Dear colleague,

The silicon you collect in a transpiration run reaches the collector by two mechanisms at once. The steam-argon stream carries Si(OH)₄ down the exit capillary, and the vapour also diffuses down its own concentration gradient there. The transpiration formula credits the whole catch to the stream, so the apparent vapour pressure p_app comes out above the equilibrium pressure p_eq. For a capillary of length L, a gas velocity u and a diffusion coefficient D, I find

    p_app / p_eq = 1 / (1 − exp(−uL/D)).    (1)

To keep the excess below a fraction ε of p_eq, you need

    uL/D > ln((1 + ε)/ε).    (2)

Below I derive this twice, finding the flux by two different methods, and then list what each route assumes. After that come flow rates for a model capillary, a correction that needs no value of D, and the effect on your thermochemical data.

SETUP AND CONVENTIONS

The silica bed supplies the vapour through

    SiO₂(s) + 2 H₂O(g) ⇌ Si(OH)₄(g).

The coordinate x runs along the capillary from the bed side, x = 0, to the far end, x = L. The velocity u is positive towards the far end. The concentration c(x) of Si(OH)₄ is in moles per volume, and the flux J is in moles per area and time, measured relative to the wall and positive towards the far end. I write Pe = uL/D for the Péclet number.

At the inlet the gas is saturated, so c(0) = c_eq = p_eq/(RT). At the far end the vapour is removed, so c(L) = 0. Temperature T and total pressure P are the same along the whole capillary, and the gas is ideal.

In a collection time t you find N_Si moles of silicon, while a carrier volume V, referred to T and P, has passed. The apparent pressure is defined by

    p_app = N_Si RT / V.

The vapour is dilute, so V and u are taken as those of the carrier alone. With a cross-section A and a steady flux, N_Si = JAt and V = uAt. Hence p_app = JRT/u, and division by p_eq = c_eq RT gives

    p_app / p_eq = J / (u c_eq).    (3)

The task is therefore to find J. Each route does this in its own way.

FIRST ROUTE: THE FLUX EQUATION

The flux is the sum of a carried part and a diffusive part. With Fick's law for the latter,

    J = u c − D dc/dx.    (4)

In the steady state, with no source or sink of Si(OH)₄ between the ends, the same number of moles crosses every section per unit time. J is then independent of x.

Multiply (4) by exp(−ux/D). The right-hand side becomes a total derivative, because

    d/dx [c exp(−ux/D)] = (dc/dx − uc/D) exp(−ux/D),

and so

    J exp(−ux/D) = −D d/dx [c exp(−ux/D)].

Integrate from 0 to L. On the left, J comes out of the integral:

    J ∫₀ᴸ exp(−ux/D) dx = J (D/u) (1 − exp(−Pe)).

On the right, the two end values are enough:

    −D [c(L) exp(−Pe) − c(0)] = D c_eq.

Equating the two sides gives

    J = u c_eq / (1 − exp(−Pe)),    (5)

and (3) turns this into (1).

The concentration profile shows where the excess comes from. Equation (4) with constant J has the solution

    c(x) = c_eq [exp(Pe) − exp(ux/D)] / [exp(Pe) − 1],

which equals c_eq at x = 0 and vanishes at x = L. At the inlet the carried flux is u c_eq, which is the amount the transpiration formula expects. The diffusive flux there is

    −D (dc/dx) at x = 0  =  u c_eq / (exp(Pe) − 1).

This is the error of the measurement: what diffuses out of the saturated chamber in addition to what is carried out. At the far end c = 0, so the carried flux is zero and the same total J arrives by diffusion.

Two limits follow from (5). For Pe → ∞ the flux tends to u c_eq, and the apparent pressure tends to the equilibrium pressure. For Pe → 0 the denominator tends to Pe, and J tends to D c_eq/L. The catch per unit time then no longer depends on the flow, while the volume by which you divide it shrinks in proportion to the flow. The apparent pressure diverges as p_eq/Pe.

The full ratio p_app/p_eq from (1) is compared here with its two limits, 1/Pe for diffusion alone and 1 for the stream alone, as a function of Pe for a saturated inlet and a vapour-free far end. The limits cross at Pe = 1, where the full ratio is 1.58, and it lies above both of them throughout.

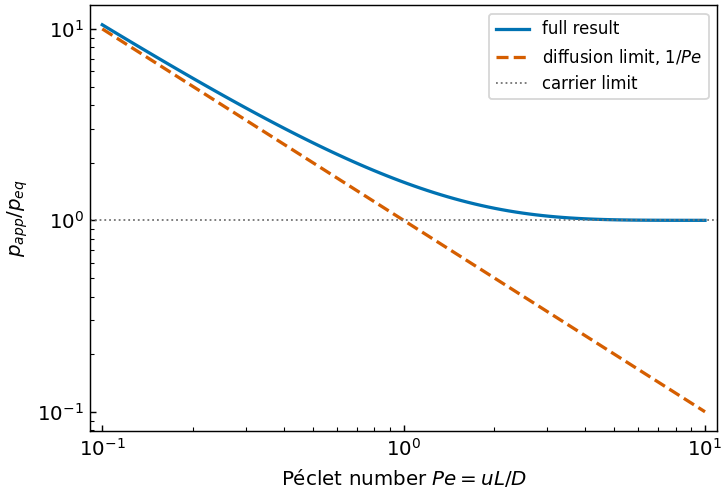

SECOND ROUTE: COUNTING SUCCESSFUL TRIPS

This route uses neither a flux law nor a concentration profile. It follows single molecules and asks what fraction of those that enter the capillary reach the far end.

Divide the capillary into n steps of length a = L/n, with sites numbered 0 to n. A molecule on an inner site jumps one site forward at rate k₊ and one site back at rate k₋. The jumps are independent of one another and of the other molecules.

The two rates are fixed by the motion they must reproduce. In a short time dt the mean displacement is a(k₊ − k₋)dt, which has to equal u dt. The mean square displacement is a²(k₊ + k₋)dt to first order in dt, which has to equal 2D dt. Therefore

    k₊ = D/a² + u/(2a),    k₋ = D/a² − u/(2a).    (6)

Both are positive once a < 2D/u, which a large enough n ensures.

Site 0 is the saturated inlet. It stands for a slice of length a and so holds a c_eq moles per unit area, kept at that value by the silica bed. Site n is the collector, from which no molecule returns.

Each jump from site 0 to site 1 starts a trip. The trip ends either back at site 0, where it has contributed nothing, or at site n, where it has contributed one collected molecule. On a finite chain with positive rates, one of the two happens with probability 1. Let h_i be the probability that a molecule now on site i reaches site n before site 0. Then h_0 = 0 and h_n = 1.

From an inner site, the next jump goes forward with probability k₊/(k₊ + k₋) and back with probability k₋/(k₊ + k₋). Hence

    (k₊ + k₋) h_i = k₊ h_(i+1) + k₋ h_(i−1).

Rearranged, this relates neighbouring differences:

    h_(i+1) − h_i = r (h_i − h_(i−1)),    r = k₋/k₊.

The first difference is h_1 − h_0 = h_1, the next is r h_1, then r² h_1, and so on. All n differences together add up to h_n − h_0 = 1:

    1 = h_1 (1 + r + r² + … + rⁿ⁻¹) = h_1 (1 − rⁿ)/(1 − r).

So a trip succeeds with probability

    h_1 = (1 − r)/(1 − rⁿ).    (7)

For n = 2 this gives 1/(1 + r) = k₊/(k₊ + k₋), as it must, since a single forward jump from the one inner site then decides the matter.

Trips start at the rate k₊ a c_eq per unit area. In the steady state the collector receives the successful ones:

    J = k₊ a c_eq h_1 = a (k₊ − k₋) c_eq / (1 − rⁿ) = u c_eq / (1 − rⁿ).    (8)

The last step uses the drift condition a(k₊ − k₋) = u. Equation (8) already has the form of the result at any admissible n. What remains is the limit of rⁿ as the steps become fine.

From (6), with ua/(2D) = Pe/(2n) = z,

    r = (1 − z)/(1 + z).

The logarithm has the series

    ln r = −2 (z + z³/3 + …),

so that

    n ln r = −Pe − Pe³/(12 n²) − …

As n → ∞ at fixed Pe, the terms after the first vanish and rⁿ → exp(−Pe). Equation (8) becomes J = u c_eq/(1 − exp(−Pe)), and with (3) this is again (1).

FROM THE RATIO TO THE FLOW CRITERION

The relative excess is

    p_app/p_eq − 1 = 1/(exp(Pe) − 1).    (9)

It falls steadily as Pe rises. The demand that it stay below ε reads exp(Pe) − 1 > 1/ε, or exp(Pe) > (1 + ε)/ε. Taking the logarithm gives (2).

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

– The state is steady, and the capillary has one temperature, one pressure and one carrier composition along its length.
– The steam-argon mixture acts as a single carrier with one constant D for Si(OH)₄.
– The gas is ideal and the vapour dilute.
– The velocity u is uniform over the cross-section, and the concentration depends on x alone.
– Si(OH)₄ neither forms nor decomposes between the two ends, in the gas or on the wall.
– The inlet is saturated, and the far end is free of vapour.

The first route adds Fick's law and a differentiable concentration. It treats the vapour as a continuum and needs no picture of molecular motion.

The second route adds independent molecules whose jumps have no memory, and a step length that goes to zero. Here D enters as the rate at which a molecule's position spreads, and Fick's law is not used.

The two parts of the last shared premise can be relaxed, and you can see what each one does to the result.

Suppose first that some vapour remains at the far end, c(L) = γ c_eq with γ between 0 and 1. The integration in the first route then gives D c_eq (1 − γ exp(−Pe)) on the right-hand side, and the relative excess becomes

    p_app/p_eq − 1 = (1 − γ)/(exp(Pe) − 1).    (10)

This is largest for γ = 0. Criterion (2) is therefore sufficient for any γ in that range: an imperfect sink makes the diffusion error smaller.

Suppose next that the bed delivers a fraction f of saturation, c(0) = f c_eq, with a clean far end. The flux is proportional to the inlet concentration, so

    p_app/p_eq = f / (1 − exp(−Pe)).

At large Pe the reading levels off at f p_eq. If f does not rise with the flow, a plateau in p_app against flow shows that diffusion has been suppressed and that f has stopped changing. It does not show that f = 1. Under-saturation lowers the reading and diffusion raises it, so a single run in which the two cancel looks correct.

FLOW RATES FOR A MODEL CAPILLARY

Take a capillary with a bore of 2 mm and a length of 20 mm, at 1400 K and 1 atm. For the diffusion coefficient of Si(OH)₄ in the steam-argon mixture I use an assumed value of 2 cm²/s, so the numbers here belong to the model. Let Q = uA be the carrier volume per unit time at the temperature and pressure of the capillary. Then Pe = QL/(AD), and (9) gives:

    Q (cm³/s)  |  Pe  |  excess of p_app over p_eq (%)
    0.025  |  0.796  |  82.2
    0.050  |  1.59  |  25.6
    0.10  |  3.18  |  4.33
    0.20  |  6.37  |  0.172

For a tolerance ε = 0.01, criterion (2) asks for Pe > 4.62. In this capillary that means a velocity above 4.62 cm/s, or Q above 0.145 cm³/s. In terms of the steam and argon you meter, the total carrier flow must exceed PQ/(RT) = 1.26 × 10⁻⁶ mol/s. The third line of the table misses the tolerance and the fourth meets it.

The smallest permitted flow follows from (2) as

    Q_min = (AD/L) ln((1 + ε)/ε).

Halving the bore divides it by four, and doubling the length divides it by two. The tolerance enters through a logarithm: for small ε, a tenfold tighter tolerance adds about ln 10 to the required Pe.

A CORRECTION THAT NEEDS NO VALUE OF D

Two runs at flows Q and 2Q, with everything else unchanged, are enough to remove the diffusion error. Write y = exp(−Pe) for the slower run. The faster run has twice the Péclet number, hence y² in place of y:

    p₁ = p_eq/(1 − y),    p₂ = p_eq/(1 − y²).

Their ratio is p₁/p₂ = 1 + y. Solving for y and inserting it in p₁ gives

    p_eq = p₁ (2 − p₁/p₂).    (11)

The model requires p₁/p₂ to lie between 1 and 2. A ratio outside this range, beyond the scatter of your readings, tells you that at least one premise is violated. If the inlet has the same fraction f of saturation in both runs, (11) returns f p_eq.

As an exercise, take the made-up readings p₁ = 1.25 Pa and p₂ = 1.05 Pa. They give y = 0.190 and p_eq = 1.01 Pa, which is below both readings.

The correction has a price in precision. Differentiating (11) logarithmically gives

    ∂ln p_eq/∂ln p₁ = −2y/(1 − y),    ∂ln p_eq/∂ln p₂ = (1 + y)/(1 − y).

If both readings carry small, independent relative errors of the same standard deviation σ, then to first order the corrected pressure has the relative standard deviation

    σ_eq = σ √[4y² + (1 + y)²] / (1 − y).

For the made-up readings the factor multiplying σ is 1.54. It tends to 1 as y → 0, so a faster pair of runs loses less precision, provided the bed still saturates the gas.

WHAT THE ERROR DOES TO THE THERMOCHEMISTRY

With a standard pressure p°, the equilibrium constant of the reaction is

    K = (p_eq/p°) / (p_H₂O/p°)²,

where silica has unit activity. If you insert p_app for p_eq and the steam pressure is known, K is too large by the factor (1). The standard Gibbs energy ΔG° = −RT ln K is then shifted by

    ΔG°_app − ΔG° = RT ln(1 − exp(−Pe)).    (12)

The shift is negative, so the hydroxide appears more stable than it is. For the slowest flow in the table it amounts to −6.99 kJ/mol in the model.

The order in steam is less exposed. At fixed temperature p_eq is proportional to the square of the steam pressure. If Pe is the same in all runs of a series, every reading is multiplied by the same factor, and the slope of ln p_app against ln p_H₂O remains 2. At a fixed velocity in the same capillary, this requires that D does not change with the steam fraction.

The reaction enthalpy does suffer. Suppose you vary the temperature at constant total pressure, steam fraction and molar carrier flow. The velocity u is then proportional to T. Let D be proportional to T^m, with an assumed exponent m = 1.75. The Péclet number varies as T^(1−m), so for m > 1 it falls on heating and the diffusion error grows. The van 't Hoff relation ΔH° = RT² d(ln K)/dT, applied to the apparent constant, gives

    ΔH°_app − ΔH° = RT² d/dT [−ln(1 − exp(−Pe))]
                  = (m − 1) RT Pe/(exp(Pe) − 1).    (13)

The second line uses dPe/dT = −(m − 1)Pe/T. The shift is positive for m > 1. At 1400 K and the slowest flow in the table it is 5.71 kJ/mol in the model. A series taken at one slow molar flow can therefore give a straight-looking van 't Hoff plot near that temperature and still have the wrong slope.

For your next series this suggests an order of work. Choose the capillary and the flow so that (2) holds at the highest temperature, where Pe is smallest if m > 1. Then repeat one run there at twice the flow. If the bed saturates the gas equally in both runs, the ratio of the two readings gives y, and (11) gives the corrected pressure.